# Thickness scaling of the propagon conductivity: comments in the margin

**Beside "$\kappa=\tfrac13\int C\,v\,l\,d\omega$"**

Propagons are the vibrations of a glass that travel as waves with a mean free path $l(\omega)$. Take one isotropic branch with $\omega=vq$, up to a cutoff $\omega_c$. Its density of modes per volume is $\omega^2/(2\pi^2v^3)$, each mode holds the classical heat capacity $k_B$, and the factor $\tfrac13$ is the average of $\cos^2\theta$ over directions. Hence, per branch,

$$\kappa=K\int_0^{\omega_c}\omega^2\,l(\omega)\,d\omega,\qquad K=\frac{k_B}{6\pi^2v^2}.$$

**Beside "add the scattering rates"**

For a membrane of thickness $L$, let

$$\frac1l=A\omega^4+B\omega^2+\frac1L .$$

The first term is Rayleigh scattering by disorder, the second is damping, and the third is the boundary, with its mean free path set equal to the thickness as a premise of the model.

Two mechanisms give the form $B\omega^2$. Anharmonic damping of Akhiezer type does so when $\omega\tau\ll1$, where $\tau$ is the relaxation time of the thermal vibrations. Resonant absorption by tunnelling states with a flat distribution of splittings gives $D\omega\tanh(\hbar\omega/2k_BT)$, which tends to $D\hbar\omega^2/(2k_BT)$ when $\hbar\omega\ll 2k_BT$. The model uses $B\omega^2$ up to $\omega_c$.

**Beside "amorphous silicon nitride membrane"**

The numbers below belong to a model membrane of this kind. Its assumed parameters are $v=$ 6000 m/s, $\omega_c=$ 10¹³ rad/s, a Rayleigh mean free path $1/(A\omega_c^4)=$ 5 nm at the cutoff, and a damping mean free path $1/(B\omega_c^2)=$ 50 nm there. At 300 K a quantum oscillator at the cutoff has the heat capacity 0.995 $k_B$.

**Beside "the conductivity grows as $L^{1/4}$": a wrong attempt**

*This attempt is wrong; its error is located two comments further on.*

> At the cutoff, damping is 0.100 times as strong as Rayleigh scattering, so drop it:
>
> $$\frac1l=A\omega^4+\frac1L .$$
>
> Put $x=(AL)^{1/4}\omega$. Extended to infinity, the integral is
>
> $$\int_0^\infty\frac{\omega^2\,d\omega}{A\omega^4+1/L}=A^{-3/4}L^{1/4}\int_0^\infty\frac{x^2\,dx}{1+x^4}=\frac{\pi}{2\sqrt2}A^{-3/4}L^{1/4}.$$
>
> Above $\omega_c$ the boundary term is small when $AL\omega_c^4\gg1$, so the part to be removed is $\int_{\omega_c}^\infty d\omega/(A\omega^2)=1/(A\omega_c)$. Therefore
>
> $$\kappa_{\rm wrong}=K\left[\frac{\pi}{2\sqrt2}A^{-3/4}L^{1/4}-\frac1{A\omega_c}\right].$$
>
> A membrane of 1000 nm has 0.103 W/(m K) per branch, and the conductivity rises without bound as the membrane is made thicker.

**Beside "without bound": the symptom**

Each term of $1/l$ is positive, so $1/l>B\omega^2$ and $\omega^2l<1/B$. Whatever the thickness,

$$\kappa<\frac{K\omega_c}{B}.$$

For the model this ceiling is 0.324 W/(m K). The wrong formula reaches it at a thickness of 4.81 × 10⁴ nm and passes it beyond.

**Beside "so drop it": the faulty line**

The comparison was made at the cutoff, but the divergence comes from low frequencies. The ratio of damping to Rayleigh scattering is

$$\frac{B\omega^2}{A\omega^4}=\frac{B}{A\omega^2},$$

which grows as $\omega$ falls. The integrand of the wrong attempt peaks at $x=1$, that is, at $\omega_L=(AL)^{-1/4}$. For 1000 nm the ratio at this peak is 1.41: the dropped term is larger than the one that was kept.

The integrals in the attempt are sound for $B=0$. With $B>0$, damping cuts off the Rayleigh divergence. More generally, if the damping varies as $\omega^m$ at low frequency and dominates there, the integrand for $L\to\infty$ varies as $\omega^{2-m}$, which is integrable at zero when $m<3$. Rayleigh scattering, with $m=4$, fails this condition; damping with $m=2$ meets it.

**Beside "integrate again": the mended derivation**

Keep all three terms and first extend the integral to infinity:

$$J=\int_0^\infty\frac{d\omega}{A\omega^2+B+1/(L\omega^2)} .$$

Let $s^2=1/\sqrt{AL}$. The substitution $\omega\to s^2/\omega$ exchanges the first and last terms of the denominator and turns $d\omega$ into $(s^2/\omega^2)\,d\omega$. The mean of the two forms of $J$ is

$$J=\frac12\int_0^\infty\frac{(1+s^2/\omega^2)\,d\omega}{A\omega^2+B+1/(L\omega^2)} .$$

Now put $y=\omega-s^2/\omega$. The numerator becomes $dy$, with $y$ running from $-\infty$ to $\infty$, and $A\omega^2+1/(L\omega^2)=A(y^2+2s^2)$. Since $As^2=\sqrt{A/L}$,

$$J=\frac12\int_{-\infty}^{\infty}\frac{dy}{Ay^2+B+2\sqrt{A/L}}=\frac{\pi}{2\sqrt{A\left(B+2\sqrt{A/L}\right)}} .$$

The part above the cutoff, with the boundary term left out, is

$$R=\int_{\omega_c}^\infty\frac{d\omega}{A\omega^2+B}=\frac{1}{\sqrt{AB}}\arctan\!\left(\frac{1}{\omega_c}\sqrt{\frac BA}\right).$$

The mended result is

$$\kappa\simeq K\,(J-R).$$

Leaving out the boundary term makes $R$ too large by less than $\int_{\omega_c}^\infty d\omega/(LA^2\omega^6)$. The formula for $\kappa$ is therefore low by less than $K$ times this, which is 3.24 × 10⁻⁴ W/(m K) for a model membrane of 100 nm. The same bound holds for the cutoff constant at $B=0$.

**Beside "$L^{1/4}$ or $L^{-1/2}$?"**

Both laws are limits of $J$. The two terms in its inner bracket are equal at

$$L_*=\frac{4A}{B^2},$$

which is 2000 nm in the model.

- For $L\ll L_*$, dropping $B$ in $J$ gives the term $\frac{\pi}{2\sqrt2}A^{-3/4}L^{1/4}$. If $B=0$, this growth has no end.
- For $L\gg L_*$, expansion in $L^{-1/2}$ gives

$$\kappa\simeq\kappa_\infty-\frac{k_B}{12\pi v^2}B^{-3/2}L^{-1/2},\qquad \kappa_\infty=\frac{K}{\sqrt{AB}}\arctan\!\left(\omega_c\sqrt{\frac AB}\right).$$

The deficit does not contain $A$. With damping and boundary alone ($A=0$), the integral is

$$\int_0^{\omega_c}\frac{\omega^2\,d\omega}{B\omega^2+1/L}=\frac{\omega_c}{B}-\frac{\arctan(\omega_c\sqrt{BL})}{B^{3/2}L^{1/2}} .$$

For $\omega_c\sqrt{BL}\gg1$ the arctangent tends to $\pi/2$, and the deficit is the same. Rayleigh scattering thus changes the plateau $\kappa_\infty$ but not the leading approach to it.

**Beside "how large is the error?"**

Conductivities are per branch of the model membrane, in W/(m K), from the two formulas with their cutoff terms.

| $L$ (nm) | $\kappa_{\rm wrong}$ | mended $\kappa$ | wrong / mended |
|---:|---:|---:|---:|
| 100 | 0.044 | 0.037 | 1.17 |
| 1000 | 0.103 | 0.072 | 1.43 |
| 5000 | 0.170 | 0.095 | 1.80 |

The mended value tends to $\kappa_\infty=$ 0.129 W/(m K) as the thickness grows. The wrong value has no limit, so the factor in the last column grows without bound. Before the cutoff terms are subtracted, the ratio of the two integrals is $\sqrt{1+\sqrt{L/L_*}}$, which equals $\sqrt2$ at $L=L_*$.

Does the conductivity level off as the membrane is made thicker? The two formulas with their cutoff terms are plotted per branch against $L$, for $v=$ 6000 m/s, $\omega_c=$ 10¹³ rad/s and mean free paths at the cutoff of 5 nm for Rayleigh scattering and 50 nm for damping. The mended curve flattens towards $\kappa_\infty$ from below, while the wrong one keeps rising and crosses the ceiling $K\omega_c/B$ at 4.81 × 10⁴ nm.

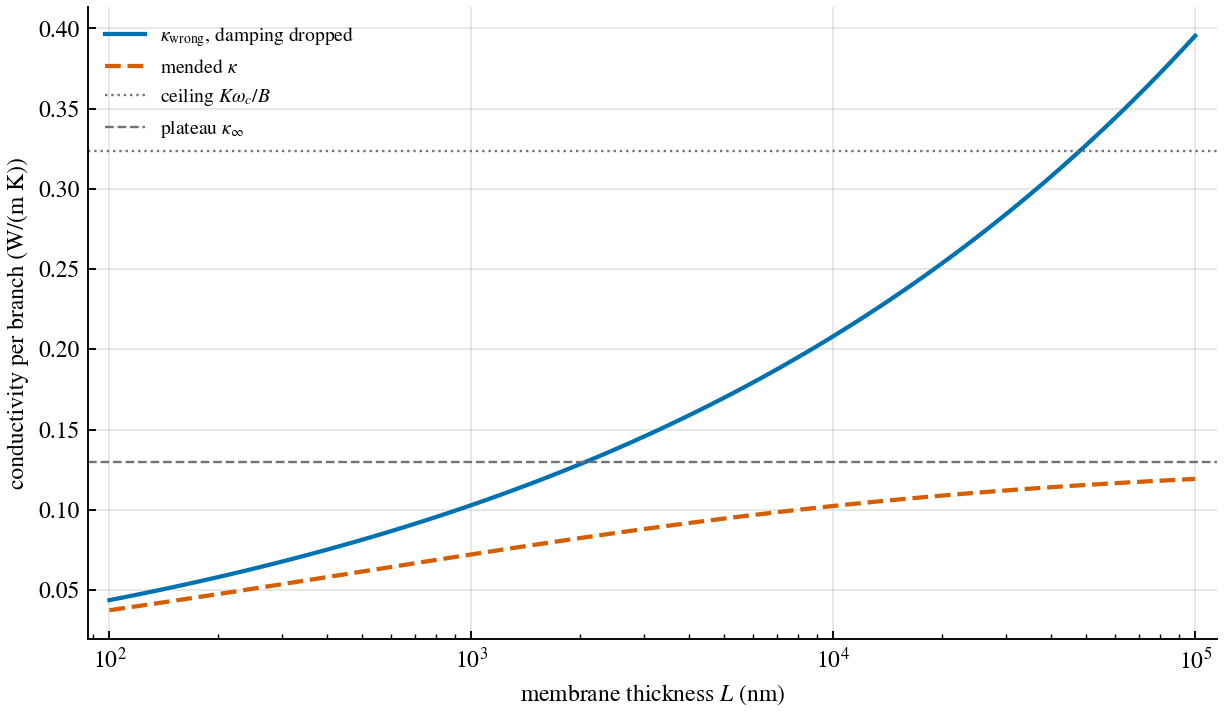

